\section*{Current--voltage law of a stagnant Cu / CuSO$_4$ / Cu thin-layer cell}

\subsection*{Problem}

A model thin-layer cell has two parallel, plane copper electrodes separated by a stagnant layer of dilute CuSO$_4$ solution. The anode surface is at $x=0$ and the cathode surface at $x=L$. The current density $i$ is positive from anode to cathode through the solution, and $V=\phi_{\mathrm m}(0)-\phi_{\mathrm m}(L)$ is the potential of the anode metal minus that of the cathode metal.

\textbf{Premises.}
\begin{itemize}
\item The state is steady, isothermal and one-dimensional, with fixed electrode surfaces and no convection.
\item The salt is fully dissociated into Cu$^{2+}$ and SO$_4^{2-}$, with charge number $z=2$. No other ions are present.
\item The solution is ideal and locally electroneutral. The diffusivities are constant and the mobilities obey the Nernst--Einstein relation.
\item Sulfate does not react, and the total amount of salt in the gap is fixed.
\item The reaction Cu$^{2+}+2e^-\rightleftharpoons$ Cu is at equilibrium at both surfaces. The potential drop inside the metal is zero.
\end{itemize}

\textbf{Data.} Temperature $T=298.15$ K; gap $L=100$ $\mu$m; mean salt concentration $c_{\mathrm{avg}}=10$ mol/m$^3$; assumed cation diffusivity $D_+=7 \times 10^{-10}$ m$^2$/s. The calculated currents are those of the model with this $D_+$.

\begin{itemize}
\item[(a)] Derive the concentration profile and the limiting current density. [6 marks]
\item[(b)] Derive $i(V)$. [6 marks]
\item[(c)] Calculate the limiting current density, and then the current density and both surface concentrations at $V=20$ mV. [5 marks]
\item[(d)] Find the voltage at which $i/i_{\mathrm{lim}}=0.9$. [3 marks]
\end{itemize}

\subsection*{Solution}

\textbf{(a) Profile and limiting current.} Electroneutrality gives both ions the same concentration $c(x)$. With $\phi$ the potential in the solution, the Nernst--Planck fluxes are
\begin{equation}
N_\pm=-D_\pm\left(\frac{dc}{dx}\pm\frac{zF}{RT}\,c\,\frac{d\phi}{dx}\right).
\end{equation}
In the steady state each flux is uniform. Sulfate cannot cross the electrode surfaces, so $N_-=0$ throughout the gap, and
\begin{equation}
\frac{d\phi}{dx}=\frac{RT}{zF}\,\frac{1}{c}\frac{dc}{dx}.
\label{eq:field}
\end{equation}
Substitution into $N_+$ makes the migration term equal to the diffusion term:
\begin{equation}
i=zFN_+=-2zFD_+\frac{dc}{dx}.
\label{eq:current}
\end{equation}
Since $i$ is uniform, $c$ is linear in $x$. The fixed amount of salt requires $\frac1L\int_0^L c\,dx=c_{\mathrm{avg}}$, which sets the integration constant:
\begin{equation}
c(x)=c_{\mathrm{avg}}+\frac{i}{2zFD_+}\left(\frac L2-x\right).
\end{equation}
For $i>0$ the lowest concentration is at the cathode. It reaches zero at
\begin{equation}
i_{\mathrm{lim}}=\frac{4zFD_+c_{\mathrm{avg}}}{L}.
\end{equation}
The surface concentrations are therefore
\begin{equation}
c(0)=c_{\mathrm{avg}}\left(1+\frac{i}{i_{\mathrm{lim}}}\right),\qquad
c(L)=c_{\mathrm{avg}}\left(1-\frac{i}{i_{\mathrm{lim}}}\right).
\label{eq:surface}
\end{equation}

\textbf{(b) Current--voltage law.} Integration of Eq.~(\ref{eq:field}) gives the potential drop in the solution:
\begin{equation}
\phi(0)-\phi(L)=\frac{RT}{zF}\ln\frac{c(0)}{c(L)}.
\end{equation}
At each surface the Nernst equation reads
\begin{equation}
\phi_{\mathrm m}-\phi=E^\circ+\frac{RT}{zF}\ln\frac{c}{c^\circ},
\end{equation}
where $E^\circ$ is the standard potential on the chosen scale and $c^\circ$ the standard concentration. Both cancel in the difference between the electrodes, which adds a second, equal logarithm:
\begin{equation}
V=\frac{2RT}{zF}\ln\frac{c(0)}{c(L)}
=\frac{2RT}{zF}\ln\frac{1+i/i_{\mathrm{lim}}}{1-i/i_{\mathrm{lim}}}
=\frac{4RT}{zF}\,\mathrm{artanh}\frac{i}{i_{\mathrm{lim}}}.
\end{equation}
Inversion gives
\begin{equation}
\boxed{\,i=i_{\mathrm{lim}}\tanh\frac{zFV}{4RT}\,}
\end{equation}
As $V\to\infty$, $\tanh\to1$ and $i\to i_{\mathrm{lim}}$.

\textbf{(c) Numerical values.} With $F=96485.3$ C/mol,
\begin{equation}
\begin{aligned}
i_{\mathrm{lim}}&=4(2)\,(96485.3\ \mathrm{C/mol})\\
&\quad\times\frac{(7 \times 10^{-10}\ \mathrm{m^2/s})(10\ \mathrm{mol/m^3})}{1.00 \times 10^{-4}\ \mathrm{m}}\\
&=54.0\ \mathrm{A/m^2}.
\end{aligned}
\end{equation}
With $R=8.3145$ J/(mol K), the argument of the hyperbolic tangent is
\begin{equation}
\frac{zFV}{4RT}=\frac{2(96485.3\ \mathrm{C/mol})(0.0200\ \mathrm{V})}{4(8.3145\ \mathrm{J/(mol\,K)})(298.15\ \mathrm{K})}=0.389.
\end{equation}
Hence
\begin{equation}
i=(54.0\ \mathrm{A/m^2})\tanh(0.389)=20.0\ \mathrm{A/m^2}.
\end{equation}
Equation~(\ref{eq:surface}) then gives
\begin{equation}
c(0)=13.7\ \mathrm{mol/m^3},\qquad
c(L)=6.29\ \mathrm{mol/m^3}.
\end{equation}
Their mean is $c_{\mathrm{avg}}$, and their difference inserted in Eq.~(\ref{eq:current}) returns the same $i$. The solution drop and the difference between the two Nernst potentials each contribute $V/2=10$ mV.

The plot below shows the current density $i$ as a function of $V$ at $T=298.15$ K, with $L=100$ $\mu$m, $c_{\mathrm{avg}}=10$ mol/m$^3$ and the assumed $D_+=7 \times 10^{-10}$ m$^2$/s held fixed. The current rises almost linearly at low voltage, then bends over and approaches $i_{\mathrm{lim}}$. At $V=20$ mV the cell is still on the steep part of the curve.

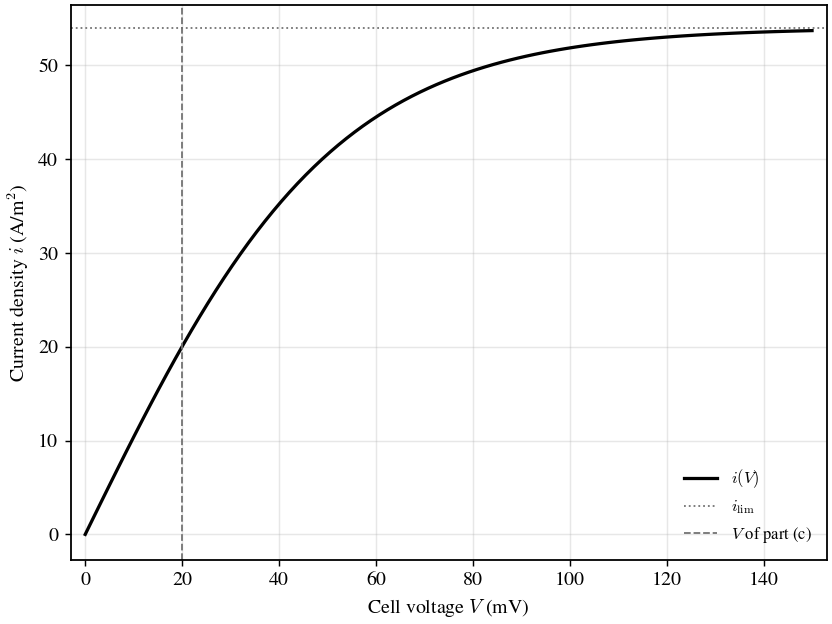

\textbf{(d) Voltage for the stated current ratio.}
\begin{equation}
\begin{aligned}
V&=\frac{4RT}{zF}\,\mathrm{artanh}(0.9)\\
&=(51.4\ \mathrm{mV})(1.47)\\
&=75.7\ \mathrm{mV}.
\end{aligned}
\end{equation}